## Capillary growth rate of a liquid-metal jet

A liquid cylinder of radius $a$, density $\rho$ and surface tension $\sigma$ extends along $z$ in vacuum. The liquid is inviscid and incompressible, $\rho$ and $\sigma$ are uniform, and gravity is absent. The jet moves along its axis with a uniform velocity. By Galilean invariance the analysis can be done in the frame in which the undisturbed liquid is at rest.

The disturbances are axisymmetric and free of swirl, with surface

$$R(z,t)=a+\zeta(z,t),\qquad \zeta=\hat\zeta\,e^{st}\cos kz,\qquad k>0 .$$

The amplitude is small compared with $a$ and with $1/k$. If $s$ is complex, the real part is meant. With the reduced wavenumber $x=ka$ and the modified Bessel functions $I_0$ and $I_1$, the growth rate obeys

$$\boxed{\,s^2=\frac{\sigma}{\rho a^3}\,x\,(1-x^2)\,\frac{I_1(x)}{I_0(x)}\,}$$

The first derivation balances forces point by point. The second uses energies and Hamilton's principle, with no pressure and no curvature formula.

### First derivation: momentum and pressure balance

**Base state.** The liquid at rest has the uniform pressure $p_0=\sigma/a$, which the curved surface maintains against vacuum. Write $p=p_0+p'$ and let $\mathbf u$ be the velocity of the disturbance.

**Interior.** To first order in the disturbance, Euler's equation and incompressibility read

$$\rho\,\partial_t\mathbf u=-\nabla p',\qquad \nabla\cdot\mathbf u=0 .$$

The divergence of the first equation gives $\nabla^2p'=0$. For $p'=P(r)\,e^{st}\cos kz$ this becomes

$$P''+\frac{1}{r}P'-k^2P=0 .$$

Its solutions are $I_0(kr)$ and $K_0(kr)$. The second diverges on the axis, so $P=B\,I_0(kr)$ with a constant $B$. Since $I_0'=I_1$, the radial component of Euler's equation is

$$\rho s\,u_r=-B\,k\,I_1(kr)\,e^{st}\cos kz .$$

**Kinematic condition.** The surface moves with the liquid. To first order, $\partial_t\zeta=u_r$ at $r=a$, hence $u_r(a)=s\zeta$. Inserting this in the previous equation gives

$$\rho s^2\hat\zeta=-B\,k\,I_1(x). \tag{1}$$

**Dynamic condition.** The pressure just inside the surface equals $\sigma\kappa$, where the curvature, counted positive for a cylinder, is

$$\kappa=\frac{1}{R\sqrt{1+R_z^2}}-\frac{R_{zz}}{(1+R_z^2)^{3/2}} .$$

Here subscripts denote derivatives with respect to $z$. The square $R_z^2$ is of second order, so to first order

$$\kappa=\frac1a-\frac{\zeta}{a^2}-\zeta_{zz}
=\frac1a-\frac{1-x^2}{a^2}\,\zeta ,$$

because $\zeta_{zz}=-k^2\zeta$. The base pressure is uniform, so evaluating the pressure at $r=a$ instead of $r=a+\zeta$ introduces no first-order error. The condition becomes

$$B\,I_0(x)=-\frac{\sigma}{a^2}(1-x^2)\,\hat\zeta . \tag{2}$$

**Elimination.** Equation (2) gives $B$. Substituting it in equation (1) yields

$$\rho s^2\hat\zeta=\frac{\sigma k}{a^2}(1-x^2)\frac{I_1(x)}{I_0(x)}\,\hat\zeta .$$

For $\hat\zeta\neq0$, division by $\rho\hat\zeta$ and the substitution $k=x/a$ give the boxed result.

### Second derivation: energies and Hamilton's principle

**Displacements.** Consider one wavelength $\lambda=2\pi/k$ of the jet. Let $\xi_r$ and $\xi_z$ be the small displacements of liquid elements from their rest positions. Incompressibility is satisfied identically by

$$\xi_r=\frac{H(r,t)}{r}\cos kz,\qquad
\xi_z=-\frac{H'(r,t)}{kr}\sin kz ,$$

where a prime on $H$ means $\partial/\partial r$. Indeed, $\frac1r\partial_r(r\xi_r)=\frac{H'}{r}\cos kz$ and $\partial_z\xi_z=-\frac{H'}{r}\cos kz$ add to zero. Regularity on the axis requires $H\propto r^2$ as $r\to0$. The surface amplitude is $A(t)=H(a,t)/a$. The axial displacement vanishes at $z=0$ and $z=\lambda$, so the segment keeps its liquid.

**Kinetic energy.** The averages of $\cos^2kz$ and $\sin^2kz$ over a wavelength are both $1/2$. To second order in the disturbance,

$$T=\frac{\rho}{2}\int_0^\lambda\!dz\int_0^a\!2\pi r\,dr\,(\dot\xi_r^2+\dot\xi_z^2)
=\frac{\pi\rho\lambda}{2}\int_0^a\left(\frac{\dot H^2}{r}+\frac{\dot H'^2}{k^2r}\right)dr .$$

**Surface energy.** The surface has the shape $R=R_0+A\cos kz$. Its mean radius $R_0$ must differ from $a$ at second order, because the volume is fixed:

$$\pi\lambda\left(R_0^2+\frac{A^2}{2}\right)=\pi\lambda a^2
\quad\Rightarrow\quad R_0=a-\frac{A^2}{4a}+O(A^4).$$

The second-order change in mean radius contributes to $T$ only beyond second order. The surface area of the segment is

$$S=\int_0^\lambda2\pi R\sqrt{1+R_z^2}\,dz
=2\pi\lambda\left(R_0+\frac{ak^2A^2}{4}\right)+O(A^4).$$

Inserting $R_0$ and subtracting the area $2\pi a\lambda$ of the cylinder gives the potential energy

$$V(A)=\sigma(S-2\pi a\lambda)=-\frac{\pi\sigma\lambda}{2a}(1-x^2)A^2 .$$

For $x<1$, equivalently $\lambda>2\pi a$, the corrugated surface has less area than the cylinder.

**Variation.** Hamilton's principle makes $\int(T-V)\,dt$ stationary for variations $\delta H$ that vanish at the initial and final times. Integration by parts in time, then in $r$, gives

$$0=-\int dt\left\{\pi\rho\lambda\int_0^a\left[\frac{\ddot H}{r}-\left(\frac{\ddot H'}{k^2r}\right)'\right]\delta H\,dr
+\pi\rho\lambda\,\frac{\ddot H'(a)}{k^2a}\,\delta H(a)+\frac{dV}{dA}\,\delta A\right\}.$$

The boundary term at $r=0$ vanishes, since $\ddot H'/r$ stays finite there while $\delta H$ tends to zero. At the surface $\delta H(a)=a\,\delta A$.

**Interior motion.** Variations with $\delta H(a)=0$ make the square bracket vanish. For a mode $H\propto e^{st}$ with $s\neq0$, the factor $s^2$ cancels and

$$H''-\frac{H'}{r}-k^2H=0 .$$

With $H=rg$ this becomes

$$g''+\frac{g'}{r}-\left(k^2+\frac1{r^2}\right)g=0 ,$$

the modified Bessel equation of order one. Its regular solution is $I_1(kr)$. Matching the surface amplitude gives

$$H=A\,r\,\frac{I_1(kr)}{I_1(x)},\qquad
H'(a)=A\,x\,\frac{I_0(x)}{I_1(x)} .$$

The second expression follows from $\frac{d}{dr}[rI_1(kr)]=kr\,I_0(kr)$.

**Surface motion.** The remaining terms must cancel for arbitrary $\delta A$:

$$\pi\rho\lambda\,\frac{s^2H'(a)}{k^2}-\frac{\pi\sigma\lambda}{a}(1-x^2)A=0 .$$

Inserting $H'(a)$ and $k=x/a$, then dividing by $\pi\lambda A$, gives

$$\rho a^2\,\frac{I_0(x)}{x\,I_1(x)}\,s^2=\frac{\sigma}{a}(1-x^2).$$

Solving for $s^2$ reproduces the boxed result.

### Unstable band and fastest mode

For $x>0$ both Bessel functions are positive, so $s^2$ has the sign of $1-x^2$. An axisymmetric disturbance therefore has an exponentially growing solution for $0<x<1$. At $x=1$ the rate is zero, and for $x>1$ the two roots are imaginary and describe oscillations.

Disturbances proportional to $\cos m\theta$, with integer $m\geq1$, can be treated by the first derivation. The pressure is then proportional to $I_m(kr)$, and the linearised curvature becomes $1/a-(\zeta+\zeta_{\theta\theta})/a^2-\zeta_{zz}$. The same elimination gives

$$s^2=\frac{\sigma}{\rho a^3}\,(1-m^2-x^2)\,\frac{x\,I_m'(x)}{I_m(x)} .$$

For $x>0$, $I_m$ and $I_m'$ are positive and the bracket is negative. These disturbances oscillate, so the unstable band of the jet is $0<x<1$ with $m=0$.

To find the fastest mode, define $q(x)=I_1(x)/I_0(x)$ and $F(x)=x(1-x^2)q(x)$. The Bessel relations $I_0'=I_1$ and $I_1'=I_0-I_1/x$ give

$$q'=1-\frac qx-q^2 .$$

Differentiating $F$ and collecting terms,

$$F'=x(1-x^2)(1-q^2)-2x^2q .$$

The stationary condition inside the band is thus

$$(1-x^2)(1-q^2)=2xq .$$

It has one root. Comparing the power series of $I_1$ and $I_0$ term by term shows that $0<q<x/2$. Hence $q'>1/2-x^2/4>0$ throughout the band. The left side falls from 1 to 0 as $x$ goes from 0 to 1, while the right side rises from 0. Since $F$ is positive inside the band and vanishes at both ends, the single stationary point is its maximum.

The numerical solution is

$$x_{\mathrm m}=0.697,\qquad
s_{\mathrm m}=0.343\,\sqrt{\frac{\sigma}{\rho a^3}} .$$

The corresponding wavelength is $\lambda_{\mathrm m}=2\pi a/x_{\mathrm m}$, or 4.51 jet diameters.

The growth rate $s$ of the axisymmetric mode, in units of $\sqrt{\sigma/(\rho a^3)}$, is plotted against the reduced wavenumber $x$ across the unstable band. In these units the curve is the same for every $\sigma$, $\rho$ and $a$. It rises from zero to its maximum at the marked $x_{\mathrm m}=0.697$ and then falls more steeply to zero at $x=1$.

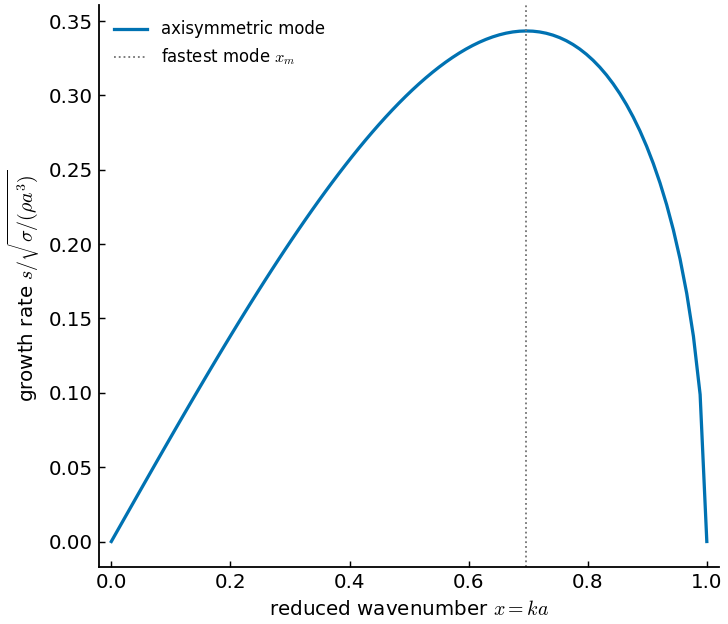

### What each route assumes

Both routes use the premises stated at the start: an infinite uniform cylinder, an inviscid incompressible liquid, uniform surface tension, vacuum outside and a small disturbance of real wavenumber. They use these premises differently.

| Step | Momentum route | Energy route |
|---|---|---|
| Dynamical law | Linearised Euler equation at each point | Hamilton's principle for the whole segment |
| Absence of viscosity | No viscous force in the liquid or at its surface | No dissipation, so that $T-V$ determines the motion |
| Vacuum outside | Inner surface pressure equals $\sigma\kappa$ | No outer kinetic energy and no work on an outer medium |
| Surface tension | Normal force proportional to curvature | Energy proportional to area |
| Order of surface expansion | First order in $\zeta$ | Second order in $A$ |
| Volume | First-order displacement has zero mean | Mean radius corrected at second order |
| Interior flow | Harmonic pressure, regular on the axis | Stationary action, regular on the axis |

Neither route assumes a velocity potential. In the first, $\mathbf u=-\nabla p'/(\rho s)$ follows from Euler's equation for $s\neq0$. In the second, the interior equation for $H$ follows from the variation.

The volume correction is essential to the energy route. If $R_0$ were set equal to $a$, the area change would be $\pi\lambda ak^2A^2/2$. This is positive for every $k>0$, and the instability would be lost. The correction $-A^2/(4a)$ supplies the term 1 in $1-x^2$. In the momentum route the same term comes from the change $-\zeta/a^2$ of the circumferential curvature.

### A model jet from a micrometre nozzle

Take a model liquid-metal jet for a tin droplet source, at a uniform temperature of 530 K, from a nozzle of diameter 5 µm. The jet diameter is assumed equal to the nozzle diameter, so $a=2.50$ µm. The density is assumed to be 7000 kg/m³, the surface tension 0.55 N/m and the jet speed $U=25$ m/s. The temperature enters through the assumed density and surface tension.

The capillary rate is

$$s_0=\sqrt{\frac{\sigma}{\rho a^3}}=2.24 × 10⁶\ \mathrm{s^{-1}} .$$

The fastest mode has $s_{\mathrm m}=7.70 \times 10^{5}$ s⁻¹ and wavelength $\lambda_{\mathrm m}=22.5$ µm. Its amplitude grows by a factor $e$ in 1.30 × 10⁻⁶ s, while the jet advances by $U/s_{\mathrm m}=32.5$ µm. Successive crests pass a fixed point at the frequency $U/\lambda_{\mathrm m}=1.11 \times 10^{6}$ s⁻¹.

Other wavelengths in the unstable band give the following rates.

| $x$ | $\lambda$ (µm) | $s/s_0$ | $s$ (s⁻¹) |
|---:|---:|---:|---:|
| 0.300 | 52.4 | 0.201 | 4.51 × 10⁵ |
| 0.500 | 31.4 | 0.302 | 6.76 × 10⁵ |
| 0.700 | 22.4 | 0.343 | 7.70 × 10⁵ |
| 0.900 | 17.5 | 0.265 | 5.94 × 10⁵ |

Suppose that the growing parts of the fastest mode and of the mode in the first row start with equal amplitudes, small enough for the linear theory to hold throughout the interval considered. After a time $10/s_{\mathrm m}$ the amplitude of the first-row mode, divided by that of the fastest mode, is

$$\exp\left[-10\left(1-\frac{s}{s_{\mathrm m}}\right)\right]=0.0159 .$$

If each wavelength of the fastest mode is assumed to form one spherical drop, volume conservation fixes the drop diameter $d$:

$$\frac{\pi d^3}{6}=\pi a^2\lambda_{\mathrm m}
\quad\Rightarrow\quad
d=a\left(\frac{12\pi}{x_{\mathrm m}}\right)^{1/3}=9.45\ \text{µm}.$$

At fixed $\rho$ and $\sigma$, the wavelength and drop diameter scale as $a$, while the growth time $1/s_{\mathrm m}$ scales as $a^{3/2}$.